\noindent Dear colleague,

A liquid film that starts to crystallise below its melting temperature is warmed by its own latent heat if this heat is released faster than the film loses heat. This warming is the recalescence. In the problems below I work out for you the fraction of the film that freezes during it, first for an isolated film and then for a film that loses heat to its substrate. I then apply both results to a model of your fully melted silicon film, 50 nm thick, lying on silicon dioxide and undercooled by 300 K.

My premises are these. The film has thickness $\ell$ and is at constant pressure, so the heat it gives off equals the decrease of its enthalpy. It consists of one substance in two phases, a liquid and a crystal, of equal density. Enthalpies, entropies and heat capacities are taken per unit volume, and interface and elastic energies are left out. The phases coexist at the melting temperature $T_m$, where the latent heat is $L>0$. The heat capacities $c_l$ of the liquid and $c_s$ of the solid are positive constants, and $c_l$ applies to the undercooled liquid as well.

At each moment the film has one temperature $T$. I call $\theta=T_m-T$ its undercooling, positive below the melting temperature, and $f$ its frozen fraction. Crystallisation starts at time $t=0$, after the laser pulse has ended, from $f=0$ and $\theta=\Delta T$, with $0<\Delta T<T_m$. The starting temperature $T_0=T_m-\Delta T$ is given, so no law of nucleation enters. The heat that has left the film since $t=0$ is $Q$ per unit area, and an isolated film is one with $Q=0$.

\subsection*{Problem 1. The heat balance}

Find the enthalpy of a partly frozen film, the latent heat at undercooling $\theta$, and the relation between $f$, $\theta$ and $Q$.

\emph{Solution.} Take the liquid at $T_m$ as the zero of enthalpy. The solid at $T_m$ then has enthalpy $-L$, and cooling either phase by $\theta$ lowers its enthalpy by its heat capacity times $\theta$:
\begin{equation}
h_l=-c_l\theta,\qquad h_s=-L-c_s\theta .
\end{equation}
Weighting the phases with $1-f$ and $f$ gives
\begin{equation}
h=-fL-c(f)\,\theta,\qquad c(f)=(1-f)c_l+fc_s .
\end{equation}
The heat released per unit volume by freezing at a fixed undercooling is
\begin{equation}\label{eq:latent}
\Lambda(\theta)=h_l-h_s=L-(c_l-c_s)\theta .
\end{equation}
I add the premise $\Lambda(\Delta T)>0$, which says that freezing releases heat at the starting temperature.

The initial enthalpy is $-c_l\Delta T$, and the loss of the heat $Q$ lowers it by $Q/\ell$. Equating the result to $h$ gives the balance
\begin{equation}\label{eq:balance}
fL+c(f)\,\theta=c_l\Delta T+\frac{Q}{\ell}.
\end{equation}
Enthalpy is a function of state, so this relation holds whatever the speed of freezing and whatever the shape of the frozen regions.

\subsection*{Problem 2. The recalescence fraction}

Show that an isolated film warms steadily as it freezes, and find the frozen fraction at which it reaches $T_m$.

\emph{Solution.} With $Q=0$ the balance (\ref{eq:balance}) fixes the undercooling as a function of the frozen fraction:
\begin{equation}\label{eq:adiabat}
\theta(f)=\frac{c_l\Delta T-fL}{c(f)} .
\end{equation}
Insert this in (\ref{eq:latent}) and use $c(f)=c_l-f(c_l-c_s)$. The terms that contain $fL$ cancel, leaving
\begin{equation}\label{eq:product}
\Lambda(\theta)\,c(f)=c_l\,\Lambda(\Delta T).
\end{equation}
The latent heat therefore stays positive along the whole path. Differentiating (\ref{eq:balance}) at $Q=0$ gives $\Lambda(\theta)+c(f)\,d\theta/df=0$, or
\begin{equation}\label{eq:slope}
\frac{dT}{df}=-\frac{d\theta}{df}=\frac{\Lambda(\theta)}{c(f)}=\frac{c_l\,\Lambda(\Delta T)}{c(f)^2}>0 .
\end{equation}
The temperature rises with every increase of $f$. It equals $T_m$ where the numerator of (\ref{eq:adiabat}) vanishes, at
\begin{equation}\label{eq:f0}
f_0=\frac{c_l\,\Delta T}{L}.
\end{equation}
For $\Delta T<L/c_l$ this number is less than one, and it is the recalescence fraction.

You can see why $c_s$ is absent by joining the same end states along another path. First warm the whole liquid from $T_0$ to $T_m$, which takes the heat $c_l\Delta T$. Then freeze the fraction $f_0$ at $T_m$, which returns $f_0L$. The total enthalpy change is zero, and no solid changes its temperature on the way. The heat capacity in (\ref{eq:f0}) is thus that of the liquid, and the latent heat is that at $T_m$. This argument uses the end states alone, so (\ref{eq:f0}) also holds if the temperature is not uniform between them.

\subsection*{Problem 3. Why the freezing stops there}

The balance allows any $f$ on the path (\ref{eq:adiabat}). Use the second law to select the final state when $f_0<1$, and find the entropy produced.

\emph{Solution.} Take the liquid at $T_m$ as the zero of entropy too. Coexistence gives the solid the entropy $-L/T_m$ at that temperature. Integrating $c_l\,dT/T$ for the liquid and $c_s\,dT/T$ for the solid, and weighting the phases as before, we obtain
\begin{equation}\label{eq:entropy}
s=c(f)\ln\frac{T}{T_m}-\frac{fL}{T_m}.
\end{equation}
Along the path of the isolated film, (\ref{eq:slope}) gives
\begin{equation}
\frac{ds}{df}=\frac{\Lambda}{T}-\frac{L}{T_m}-(c_l-c_s)\ln\frac{T}{T_m}.
\end{equation}
Regard the right side as a function of $T$. It vanishes at $T_m$, and since $d\Lambda/dT=c_l-c_s$, its derivative is $-\Lambda/T^2$. Hence
\begin{equation}\label{eq:dsdf}
\frac{ds}{df}=\int_T^{T_m}\frac{\Lambda(T_m-T')}{T'^2}\,dT' .
\end{equation}
The latent heat is linear in temperature and positive at both ends of this interval, so the integrand is positive and $ds/df$ has the sign of $\theta$. The entropy rises for $f<f_0$ and falls for $f>f_0$. An isolated film comes to equilibrium at its largest entropy, which is the mixture at $T_m$ with frozen fraction $f_0$.

The difference of (\ref{eq:entropy}) between this state and the initial one is
\begin{equation}\label{eq:ds}
\Delta s=c_l\left[\ln\frac{T_m}{T_0}-\frac{\Delta T}{T_m}\right].
\end{equation}
It is positive, because $-\ln(1-\xi)>\xi$ for $0<\xi=\Delta T/T_m<1$. Recalescence is therefore irreversible although no heat leaves the film.

\subsection*{Problem 4. Complete freezing}

Find the undercooling needed for an isolated film to freeze completely, and its final temperature. For a smaller undercooling, find the heat that has to be removed to finish the freezing.

\emph{Solution.} If $f_0\ge1$, then (\ref{eq:adiabat}) gives $\theta>0$ for every $f<1$, and by (\ref{eq:dsdf}) the entropy rises all the way to $f=1$. If $f_0<1$, the film stops at $f_0$. Complete freezing in isolation thus occurs if and only if
\begin{equation}\label{eq:threshold}
\Delta T\ge\Delta T_*=\frac{L}{c_l}.
\end{equation}
The two cases combine into the final frozen fraction $\min(1,\Delta T/\Delta T_*)$. Above the threshold, (\ref{eq:adiabat}) at $f=1$ gives the final temperature
\begin{equation}
T_f=T_m-\frac{c_l\Delta T-L}{c_s}.
\end{equation}
The heat capacity of the solid enters this temperature but not the threshold. For equal heat capacities $c$ the formula reduces to $T_f=T_0+L/c$.

Below the threshold, put $f=1$ in (\ref{eq:balance}). If the last liquid freezes at an undercooling $\theta_e\ge0$, the heat removed by then is
\begin{equation}\label{eq:Qend}
Q_e=(1-f_0)L\ell+c_s\ell\,\theta_e .
\end{equation}
Its least value, $(1-f_0)L\ell$, is the latent heat of the liquid that the recalescence leaves behind.

\subsection*{Problem 5. The time of recalescence}

From here on let $c_l=c_s=c$. Let one plane front, parallel to the film, start from one face and advance at the speed $\mu\theta$, with a constant kinetic coefficient $\mu$. Find $\theta(t)$ and $f(t)$ for the isolated film.

\emph{Solution.} The frozen layer has thickness $f\ell$, so with a dot for the time derivative
\begin{equation}\label{eq:front}
\ell\dot f=\mu\theta .
\end{equation}
The front releases the heat $L\mu\theta$ per unit area and time. In a film of thermal conductivity $k$, carrying this flux across the full thickness takes a temperature difference $\beta\theta$, where $\beta=\mu L\ell/k$. My premise of one film temperature is the limit $\beta\to0$.

The balance (\ref{eq:balance}) now reads $fL+c\theta=c\Delta T$. Its time derivative, combined with (\ref{eq:front}), gives $\dot\theta=-\theta/\tau$, with
\begin{equation}\label{eq:tau}
\tau=\frac{c\ell}{\mu L}.
\end{equation}
The solution that starts from $\theta=\Delta T$ and $f=0$ is
\begin{equation}\label{eq:isolated}
\theta=\Delta T\,e^{-t/\tau},\qquad f=f_0\left(1-e^{-t/\tau}\right).
\end{equation}
For $f_0<1$ the film approaches $T_m$ and $f_0$ asymptotically, since the front slows down as the undercooling that drives it is used up. For $f_0>1$ the front reaches the far face at $t=-\tau\ln(1-1/f_0)$, where the solution ends. The coefficient $\mu$ sets the time scale and has no effect on the final state.

\subsection*{Problem 6. Coupling to the oxide}

Let the upper face of the film be insulated, and let its lower face rest on an oxide that fills the half-space $z>0$. The oxide has constant conductivity $k_{\rm ox}$ and heat capacity $c_{\rm ox}$, and its surface has the temperature of the film. Suppose that without crystallisation the film would go on cooling as $T_b=T_0-Rt$, with a constant rate $R\ge0$ over the time considered. Find the Laplace transforms of the undercooling and of the frozen fraction.

\emph{Solution.} Subtract the history without crystallisation from the history with it. The conduction equations are linear, so the differences obey them too, and they start from zero. The temperature profile that the pulse has left in the oxide then enters through $R$ alone. Let $u=T-T_b$ be the excess temperature of the film and $j$ the excess heat flux into the oxide. Then
\begin{equation}\label{eq:film}
c\ell\,\dot u=L\mu\theta-j,\qquad \theta=\Delta T+Rt-u .
\end{equation}
The excess temperature $U(z,t)$ of the oxide obeys $c_{\rm ox}\,\partial_tU=k_{\rm ox}\,\partial_z^2U$, with $U(0,t)=u$ and $U(z,0)=0$, and it vanishes at great depth.

Use the scaled time $x=t/\tau$, and let a hat denote the Laplace transform in $x$, so that $\hat u(p)=\int_0^\infty e^{-px}u\,dx$. The solution that decays with depth and its surface flux $j=-k_{\rm ox}\,\partial_zU$ are
\begin{equation}
\hat U=\hat u\,\exp\left(-z\sqrt{\frac{c_{\rm ox}p}{k_{\rm ox}\tau}}\right),\qquad
\hat\jmath=\sqrt{\frac{k_{\rm ox}c_{\rm ox}p}{\tau}}\;\hat u .
\end{equation}
Introduce the scaled variables $a=\theta/\Delta T$, $y=u/\Delta T$ and $g=f/f_0$, and the parameters
\begin{equation}\label{eq:parameters}
\varepsilon=\sqrt{\frac{\tau}{\tau_{\rm ox}}},\qquad
\tau_{\rm ox}=\frac{(c\ell)^2}{k_{\rm ox}c_{\rm ox}},\qquad
\rho=\frac{R\tau}{\Delta T}.
\end{equation}
Divide the first of equations (\ref{eq:film}) by $c\ell\Delta T/\tau=L\mu\Delta T$ and the second by $\Delta T$. The front law (\ref{eq:front}) becomes $dg/dx=a$. After transformation the three equations are
\begin{equation}\label{eq:scaled}
\left(p+\varepsilon\sqrt p\right)\hat y=\hat a,\qquad
\hat a=\frac1p+\frac{\rho}{p^2}-\hat y,\qquad
\hat g=\frac{\hat a}{p}.
\end{equation}
Eliminating $\hat y$ gives
\begin{equation}\label{eq:transform}
\hat a=\left(1+\frac{\rho}{p}\right)\hat A,\qquad
\hat A=\frac1p\left(1-\frac{1}{1+p+\varepsilon\sqrt p}\right),
\end{equation}
and $\hat g$ follows on dividing by $p$. For $\varepsilon=\rho=0$ we have $\hat a=1/(1+p)$, which is the transform of the isolated decay (\ref{eq:isolated}).

\subsection*{Problem 7. The history of the film on the oxide}

Invert (\ref{eq:transform}) for $\varepsilon>0$, and express $\theta$ and $f$ through one function of $x$ and its derivative.

\emph{Solution.} Division by $p$ corresponds to integration over $x$. Let $A(x)$ be the inverse of $\hat A$, let $B$ be the integral of $A$ from $0$ to $x$, and let $C$ be the same integral of $B$. Then, until $f$ reaches one,
\begin{equation}\label{eq:history}
\theta=\Delta T\,(A+\rho B),\qquad f=f_0\,(B+\rho C).
\end{equation}

To find $A$, cut the $p$ plane along the negative real axis, so that $\sqrt p$ has a positive real part. As a quadratic in $\sqrt p$, the denominator $1+p+\varepsilon\sqrt p$ has two roots with sum $-\varepsilon$ and product one. Both have negative real parts, so $\hat A$ has no pole in the cut plane. Near the origin $\hat A$ behaves as $\varepsilon/\sqrt p$, and far from it as $1/p$. The inversion contour can therefore be folded onto the cut, with no contribution from the small circle or the large arcs. On the upper side of the cut $p=-w^2$ and $\sqrt p=iw$, with $w>0$, and
\begin{equation}
{\rm Im}\,\hat A=-\frac{\varepsilon}{wD(w)},\qquad D(w)=(1-w^2)^2+\varepsilon^2w^2 .
\end{equation}
The two sides together give $-1/\pi$ times the integral of $e^{-w^2x}\,{\rm Im}\,\hat A$ over $w^2$, that is,
\begin{equation}\label{eq:A}
A(x)=\frac{2\varepsilon}{\pi}\int_0^\infty\frac{e^{-w^2x}}{D(w)}\,dw .
\end{equation}
This function is positive and decreasing. The expansion $\hat A=1/p-1/p^2+O(p^{-5/2})$ at large $p$ gives $A(0)=1$ and $A'(0)=-1$, where a prime on a function denotes $d/dx$.

Each derivative of (\ref{eq:A}) brings down a factor $-w^2$. Since $D=w^4-(2-\varepsilon^2)w^2+1$, the following combination cancels the denominator and leaves a Gaussian integral:
\begin{equation}
A''+(2-\varepsilon^2)A'+A=\frac{\varepsilon}{\sqrt{\pi x}} .
\end{equation}
Integrating once and then again, with the initial values just found, gives
\begin{equation}\label{eq:B}
B=2\varepsilon\sqrt{\frac{x}{\pi}}+1-\varepsilon^2-(2-\varepsilon^2)A-A',
\end{equation}
\begin{equation}\label{eq:C}
C=\frac{4\varepsilon\,x^{3/2}}{3\sqrt\pi}+(1-\varepsilon^2)x-(2-\varepsilon^2)B+1-A .
\end{equation}
With these, you can evaluate (\ref{eq:history}) at any time from $A$ and $A'$.

\subsection*{Problem 8. Crystallising faster than losing heat}

Bound the heat lost, and derive a condition under which the film on the oxide follows the isolated film.

\emph{Solution.} Measure the loss by $q=Q/(c\ell\Delta T)$. The balance (\ref{eq:balance}) becomes $q=g+a-1$, or equivalently
\begin{equation}\label{eq:split}
f=f_0\left(1-\frac{\theta}{\Delta T}\right)+\frac{Q}{L\ell}.
\end{equation}
As long as $\theta\le\Delta T$, the first term is the fraction whose latent heat has warmed the film, and the second is the fraction whose latent heat has gone into the oxide.

Since $a=1+\rho x-y$, we have $q=\rho x+g-y$. Equations (\ref{eq:scaled}) give $\hat g-\hat y=\varepsilon\hat y/\sqrt p$, and $1/\sqrt p$ is the transform of $1/\sqrt{\pi x}$. The convolution theorem then yields
\begin{equation}
q(x)=\rho x+\varepsilon\int_0^x\frac{y(\eta)\,d\eta}{\sqrt{\pi(x-\eta)}} .
\end{equation}
Now $y=(1-A)+\rho(x-B)$. From $0<A\le1$ follows $0\le B\le x$, and so $0\le y\le1+\rho x$. Inserting these limits in the integral gives
\begin{equation}\label{eq:bound}
\rho x\le q\le q_{\max}(x)=\rho x+2\varepsilon\sqrt{\frac{x}{\pi}}\left(1+\frac{2\rho x}{3}\right).
\end{equation}

To carry this bound over to the frozen fraction, write the front law as $g'=1+q-g$ and integrate it from $g(0)=0$:
\begin{equation}
g-\left(1-e^{-x}\right)=\int_0^x e^{-(x-\eta)}q(\eta)\,d\eta .
\end{equation}
Because $q_{\max}$ increases with $x$, the right side lies between $0$ and $q_{\max}(x)$. The difference $a-e^{-x}$ equals $q$ minus this same integral. Therefore
\begin{equation}
0\le\frac{f}{f_0}-\left(1-e^{-x}\right)\le q_{\max},\qquad
\left|\frac{\theta}{\Delta T}-e^{-x}\right|\le q_{\max}.
\end{equation}
A film with $f_0<1$ thus comes close to $T_m$ with a frozen fraction close to $f_0$ if there is a time at which both $e^{-x}$ and $q_{\max}(x)$ are small. Such a time exists in the limit
\begin{equation}\label{eq:criterion}
\sqrt{\tau/\tau_{\rm ox}}\ll1,\qquad R\tau\ll\Delta T .
\end{equation}
These two conditions give the meaning of crystallising faster than losing heat. The first limits the heat that the recalescence itself drives into the oxide, and the second limits the cooling that was already under way.

\subsection*{Problem 9. The temperature maximum}

For $0<\rho<1$, show that the solution (\ref{eq:history}) has a single temperature maximum, and locate it.

\emph{Solution.} Differentiating $a=A+\rho B$ gives $a'=A(\rho-m)$, where $m=-A'/A$. By (\ref{eq:A}), $m$ is the mean of $w^2$ with the positive weight $e^{-w^2x}/D(w)$. Its derivative with respect to $x$ is minus the variance of $w^2$, so it decreases steadily. It starts at $m(0)=1$ and tends to zero as the weight concentrates at $w=0$. It therefore passes through $\rho$ once, at the time $x_p$ given by
\begin{equation}\label{eq:peak}
A'(x_p)+\rho A(x_p)=0 .
\end{equation}
The film warms before this time and cools after it, provided that liquid still remains at $x_p$. Since $A$ and $B$ are positive, the maximum lies below $T_m$.

\subsection*{Problem 10. Your film}

Take $\ell=$ 50 nm and $\Delta T=$ 300 K. Represent the silicon by a model material with the assumed values $T_m=$ 1700 K, $L=$ 4000 J/cm$^3$ and $c_l=$ 2.5 J/(cm$^3$\,K). (a) Find the final state of the isolated film. (b) Follow the film on the oxide. For this part assume also $c_s=c_l$, $\mu=$ 0.05 m/(s\,K), $k_{\rm ox}=$ 1.5 W/(m\,K), $c_{\rm ox}=$ 2 J/(cm$^3$\,K) and $R=$ 10 K/ns, and keep the premise of one film temperature. All the results that follow belong to this model.

\emph{Solution.} (a) The film starts at $T_0=$ 1400 K. The threshold (\ref{eq:threshold}) is $\Delta T_*=$ 1600 K, which exceeds your undercooling, so the isolated film cannot freeze completely. It warms to $T_m$, and (\ref{eq:f0}) gives
\begin{equation}
f_0=\frac{c_l\Delta T}{L}=0.1875 .
\end{equation}
This corresponds to 9.4 nm of crystal, with 40.6 nm of liquid remaining, whatever the value of $c_s$. The entropy produced is 0.0442 J/(cm$^3$\,K), by (\ref{eq:ds}). The latent heat of the whole film is $L\ell=$ 200.0 J/m$^2$. Warming the film to $T_m$ takes up 37.5 J/m$^2$ of it, and at least the remaining 162.5 J/m$^2$ must be removed before the film can be wholly solid.

(b) The front starts at the speed $\mu\Delta T=$ 15 m/s. Equations (\ref{eq:tau}) and (\ref{eq:parameters}) give $\tau=$ 0.625 ns and $\tau_{\rm ox}=$ 5.21 ns, and hence $\varepsilon=$ 0.346 and $\rho=$ 0.0208. At $t=3\tau$ the isolated film has reached the share 0.950 of its final frozen fraction. At that time the bound (\ref{eq:bound}) is $q_{\max}=$ 0.768, which is more than one half, so it does not secure the isolated result and we need the full solution.

Evaluating (\ref{eq:A}) and its derivative by quadrature, and inserting them in (\ref{eq:B}), (\ref{eq:C}) and (\ref{eq:history}), gives the following values at $t=\tau$, $3\tau$ and $10\tau$. The columns for the isolated film come from (\ref{eq:isolated}), and the last column from (\ref{eq:split}).

\begin{center}
\begin{tabular}{r|rr|rrr}
 & \multicolumn{2}{c|}{isolated} & \multicolumn{3}{c}{on the oxide}\\
$t$ (ns) & $\theta$ (K) & $f$ & $\theta$ (K) & $f$ & $Q/(L\ell)$\\
\hline
0.625 & 110.4 & 0.119 & 145.0 & 0.130 & 0.033\\
1.88 & 14.9 & 0.178 & 63.8 & 0.247 & 0.099\\
6.25 & 0 & 0.187 & 33.2 & 0.429 & 0.262
\end{tabular}
\end{center}

At each of these times the film on the oxide is colder than the isolated film and has frozen further. At $3\tau$ its scaled loss is $q=$ 0.530, of which the earlier cooling supplies $\rho x=$ 0.0625. The larger part is the heat that the recalescence itself drives into the oxide, the loss governed by the first of the conditions (\ref{eq:criterion}).

The root of (\ref{eq:peak}) places the temperature maximum at $t=$ 16.2 ns. The film is then 29.4 K below $T_m$, and its frozen fraction is 0.732. Solving (\ref{eq:history}) for $f=1$ shows that the front reaches the far face at $t=$ 25.3 ns, at an undercooling of 30.1 K. By (\ref{eq:Qend}) the oxide has then taken up 166 J/m$^2$.

In this model, then, the recalescence fraction of your film is $f_0=$ 0.1875: that is the part which can freeze on the undercooling of 300 K without any loss of heat. The frozen fraction at the temperature maximum on the oxide is 3.90 times as large. Equation (\ref{eq:split}) divides it into 0.169, whose latent heat has warmed the film, and 0.563, whose latent heat has passed into the oxide.

The time $t$ runs along the logarithmic axis of the figure, which shows the frozen fraction of your film in isolation and on the oxide, for $\tau=$ 0.625 ns, $\varepsilon=$ 0.346 and $\rho=$ 0.0208. The two curves start together, but the isolated film levels off at $f_0=$ 0.1875, while the film on the oxide goes on freezing. The lowest curve is the part $f_0(1-\theta/\Delta T)$ whose latent heat has warmed the film on the oxide: it stays below $f_0$, and its distance from the top curve is the loss $Q/(L\ell)$.

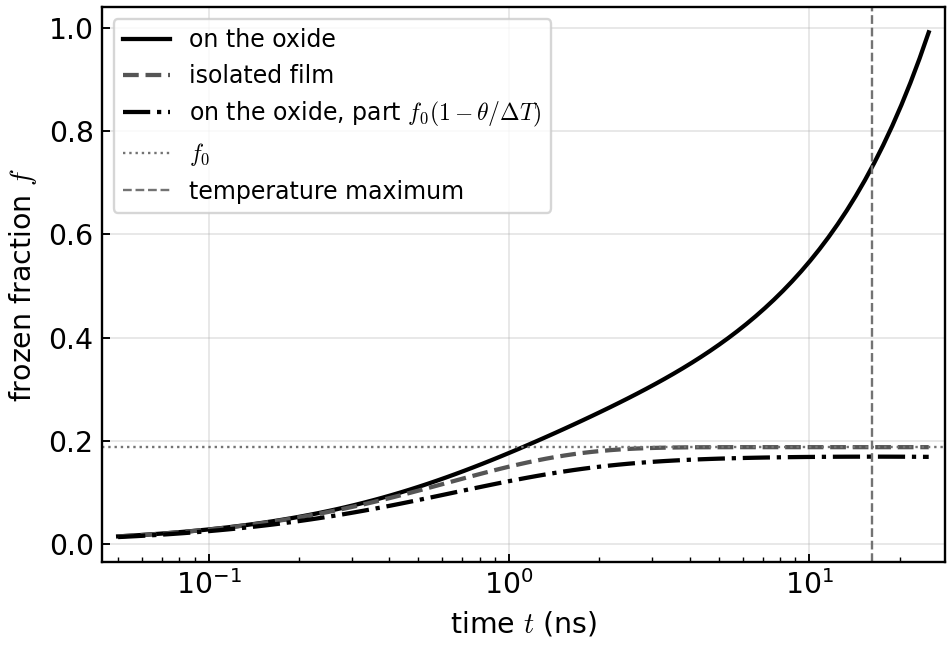

